APPENDIX. PRESSURE ENHANCEMENT AND PRESSURE–TEMPERATURE EQUIVALENCE IN SOLID-PHASE EPITAXIAL REGROWTH

1. Premises and conventions

A planar front separates an amorphous silicon layer from the crystalline (100) substrate beneath it. The front moves into the amorphous layer at the velocity v > 0. The absolute temperature is T, and the pressure P is hydrostatic and positive in compression. P = 0 is the reference state. Velocities and thicknesses are those at the temperature and pressure of the anneal. Boltzmann's constant is k, and all activation quantities refer to one event, not to one mole.

The derivation rests on four premises.

(a) The front advances by thermally activated events of one kind, treated by transition-state theory. Reverse events are left out until Section 7. With a the mean advance of the front per event and ν the effective frequency of attempts,

v = a ν exp(−G*/kT).   (1)

The product aν is independent of T and P.

(b) G* is the Gibbs energy of the system in its activated state minus that in its initial state, both at the same T and P. Its differential is therefore

dG* = −S* dT + V* dP,   (2)

where S* is the activation entropy and V* the activation volume. V* is the volume of the whole system in the activated state minus its volume in the initial state. A negative V* means that the system contracts on reaching the activated state.

(c) V* is constant over the temperatures and pressures considered.

(d) At P = 0 the activation enthalpy has the constant value E > 0.

The states considered also satisfy E + PV* > 0. For V* ≥ 0 and P ≥ 0 this follows from E > 0. For V* < 0 it restricts the pressure to P < E/|V*|.

2. The velocity as a function of temperature and pressure

The temperature dependence at zero pressure comes first. The Gibbs–Helmholtz relation, applied to the difference G*, reads

[∂(G*/T)/∂T] at constant P = −H*/T²,   (3)

with H* = G* + TS* the activation enthalpy. At P = 0 premise (d) gives H* = E, and integration over T yields G*(T,0)/T = E/T − S₀, where −S₀ is the constant of integration. Hence

G*(T,0) = E − T S₀.   (4)

Differentiating (4) with respect to T and comparing with (2) identifies S₀ as the activation entropy at zero pressure.

The pressure dependence follows from (2) at fixed temperature. There ∂G*/∂P = V*, and because V* is constant,

G*(T,P) = G*(T,0) + ∫₀ᴾ V* dp = E − T S₀ + P V*.   (5)

Inserting (5) into (1) separates a factor that depends on neither T nor P:

v(T,P) = A exp[−(E + PV*)/kT],   A = aν exp(S₀/k).   (6)

All results up to the end of Section 5 are consequences of (6).

3. Pressure enhancement at fixed temperature

Dividing (6) at pressure P by (6) at zero pressure, both at the same T, cancels A and the factor exp(−E/kT):

v(T,P)/v(T,0) = exp(−PV*/kT).   (7)

For V* < 0 and P > 0 the exponent is positive, so pressure speeds regrowth. For V* > 0 it slows regrowth, and for V* = 0 the velocity is independent of pressure.

Taking the logarithm of (6) and differentiating at fixed T returns the activation volume as a property of the velocity:

V* = −kT (∂ ln v/∂P) at constant T.   (8)

For two velocities v₁ and v₂ at the same temperature and at different pressures P₁ and P₂, the same logarithm gives

V* = −kT ln(v₂/v₁)/(P₂ − P₁).   (9)

The prefactor A does not enter (9), since it cancels in the ratio.

When V* < 0, the pressure that doubles the zero-pressure velocity follows from setting the right side of (7) equal to 2:

P₂ₓ = kT ln 2/|V*|.   (10)

This pressure is proportional to T, so a hotter anneal needs more pressure for the same relative enhancement.

4. Activation enthalpy under pressure

The temperature sensitivity at fixed pressure is also needed. From (6),

ln v = ln A − (E + PV*)/kT.   (11)

Differentiation with respect to T at constant P gives

(∂ ln v/∂T) at constant P = (E + PV*)/(kT²).   (12)

The activation enthalpy at pressure P is therefore

H*(P) = kT² (∂ ln v/∂T) at constant P = E + PV*.   (13)

In a plot of ln v against 1/T at constant pressure, (11) is a straight line of slope −(E + PV*)/k. Its intercept at 1/T = 0 is ln A for every pressure. Pressure thus changes the slope of the line and leaves the intercept in place. For V* < 0 the line becomes less steep as P rises.

5. Lines of constant velocity

Let T and P change together so that v stays fixed. The total differential of ln v then vanishes. With (8) and (12),

0 = d ln v = [(E + PV*)/(kT²)] dT − [V*/(kT)] dP.   (14)

Because E + PV* > 0, the coefficient of dT is nonzero and the equation can be solved for the slope. Moving the pressure term to the other side and multiplying by kT²/(E + PV*) gives

dT/dP = T V*/(E + PV*)   at constant v.   (15)

Both T and E + PV* are positive, so the slope has the sign of V*. With a negative activation volume, a higher pressure lowers the temperature needed for a given velocity.

Equation (15) can be integrated in closed form. Let the line start at temperature T₀ at P = 0. Separating the variables,

∫ dT/T from T₀ to T = ∫ V* dp/(E + pV*) from 0 to P.   (16)

The left side is ln(T/T₀). The numerator on the right is the derivative of the denominator with respect to p, so the right side is ln[(E + PV*)/E]. Exponentiation gives

T(P) = T₀ (1 + PV*/E).   (17)

A line of constant velocity is therefore straight in the P–T plane, although its slope in (15) is written with the variables T and P. The two forms agree: inserting (17) into (15) cancels the factor E + PV* and leaves

dT/dP = T₀V*/E,   (18)

which is constant along the line. Different velocities correspond to different T₀, and the slope is proportional to T₀.

Equation (17) also follows from (6) without integration. Equal velocities at (T,P) and (T₀,0) require equal exponents,

(E + PV*)/T = E/T₀,   (19)

and solving for T gives (17). Solving for T₀ instead gives the zero-pressure temperature equivalent to an anneal at (T,P):

T₀ = T E/(E + PV*),   v(T,P) = v(T₀,0).   (20)

The temperature increase that replaces the pressure is

T₀ − T = −T P V*/(E + PV*).   (21)

For V* < 0 and P > 0 it is positive. The equivalent anneal without pressure is hotter.

Between two nonzero pressures, applying (19) twice with the same T₀ gives

T₂/T₁ = (E + P₂V*)/(E + P₁V*).   (22)

6. Equivalence of whole annealing schedules

The equivalence extends to anneals in which the temperature varies with time t. Two further premises are used: P is constant during the anneal, and the velocity at each instant is given by (6) with the instantaneous temperature. While amorphous material remains, the thickness regrown in the time τ is

d = ∫₀^τ v(T(t),P) dt.   (23)

At each instant (20) replaces the integrand by v(T₀(t),0), where

T₀(t) = T(t) E/(E + PV*).   (24)

The factor E/(E + PV*) contains neither t nor T. Hence a zero-pressure schedule T₀(t) and a schedule at pressure P in which every absolute temperature is multiplied by 1 + PV*/E regrow the same thickness in the same time. The rule applies to absolute temperatures because T appears in the denominator of the exponent in (6).

For an isothermal anneal (23) reduces to d = vτ. The time needed to regrow a given thickness then scales inversely with (7):

τ(T,P)/τ(T,0) = exp(PV*/kT).   (25)

7. The slope when premises are relaxed

Each of the following cases changes one premise and keeps the others. They show which part of (15) depends on which premise.

Activation volume dependent on pressure. Let V* depend on P but not on T. The integral in (5) is then

W(P) = ∫₀ᴾ V*(p) dp,   (26)

and W replaces PV* in (6). Equality of exponents gives T = T₀(1 + W/E). Since dW/dP = V*(P), differentiation gives

dT/dP = T V*(P)/(E + W).   (27)

The numerator contains the local activation volume, and the denominator contains the accumulated work term W.

Activation volume dependent on temperature. Let V* depend on T but not on P. The Gibbs energy is then G* = E − TS₀ + PV*(T). From (2), S* = −∂G*/∂T = S₀ − P dV*/dT, and therefore

H* = G* + TS* = E + P(V* − T dV*/dT).   (28)

Repeating the step from (14) to (15) with this enthalpy gives, for H* > 0,

dT/dP = T V*/[E + P(V* − T dV*/dT)].   (29)

Constancy of V* in temperature removes the derivative term and restores (15).

Reverse events. Let each forward event release the Gibbs energy g > 0, defined as the Gibbs energy before the event minus that after it. The barrier for the reverse event is G* + g. With the same prefactor in both directions, as detailed balance requires, the net velocity is

v = A exp[−(E + PV*)/kT] [1 − exp(−g/kT)].   (30)

Let Ω = ∂g/∂P, which is the volume decrease per forward event, and let h = g − T ∂g/∂T, which is the enthalpy released per forward event. The derivatives of g/kT are

∂(g/kT)/∂P = Ω/kT,   ∂(g/kT)/∂T = −h/(kT²).   (31)

The logarithm of the last bracket in (30) has the derivative 1/[exp(g/kT) − 1] with respect to g/kT. The chain rule then gives

−kT ∂ ln v/∂P = V* − Ω/[exp(g/kT) − 1],   (32)

kT² ∂ ln v/∂T = E + PV* − h/[exp(g/kT) − 1].   (33)

Where the right side of (33) is nonzero, the slope at constant net velocity is T times the right side of (32) divided by the right side of (33). Leaving out reverse events amounts to dropping the two terms in Ω and h, which restores (15).

8. Numerical illustration: a model of Si (100) at 800 K and 1 GPa

The illustration uses (6) with assumed parameters: an activation enthalpy E = 2.7 eV, an activation volume V* = −5 Å³ per event, and a zero-pressure velocity of 0.03 nm/s at 800 K. The results belong to this model. The amorphous layer is 100 nm thick.

Energies. The thermal energy is kT = 0.0689 eV, and the work term is PV* = −0.0312 eV. The activation enthalpy under pressure, from (13), is E + PV* = 2.669 eV. It is positive, as (15) requires.

Enhancement at fixed temperature. Equation (7) gives

v(T,P)/v(T,0) = exp(−PV*/kT) = 1.57.

The velocity rises from 0.03 nm/s to 0.0472 nm/s. The isothermal time to regrow the layer falls from 3330 s to 2120 s. By (10), doubling the velocity at this temperature would take 1.53 GPa.

Temperature saved at fixed velocity. To keep the zero-pressure velocity of 0.03 nm/s while the pressure is raised to 1 GPa, (17) with T₀ = 800 K requires

T = T₀(1 + PV*/E) = 790.8 K.

The temperature needed is lower by 9.25 K.

Slope at the stated point. The line of constant velocity through 800 K and 1 GPa belongs to the higher velocity of 0.0472 nm/s. Equation (15) gives its slope as

dT/dP = T V*/(E + PV*) = −9.35 K/GPa.

Followed back to zero pressure, this line reaches T₀ = 809.4 K by (20). In the model, an anneal at 800 K and 1 GPa therefore regrows silicon at the same velocity as a zero-pressure anneal that is 9.35 K hotter.

The temperature T along two lines of constant velocity, 0.03 nm/s and 0.0472 nm/s, is plotted against the pressure P, with E = 2.7 eV and V* = −5 Å³ held fixed. Both lines are straight and fall with pressure. The line for the lower velocity starts at 800 K at zero pressure, while the line for the higher velocity comes down to 800 K only at 1 GPa.

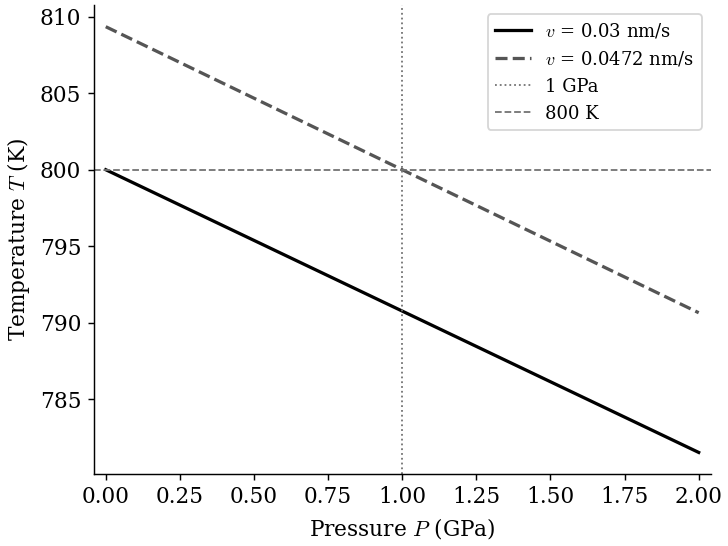

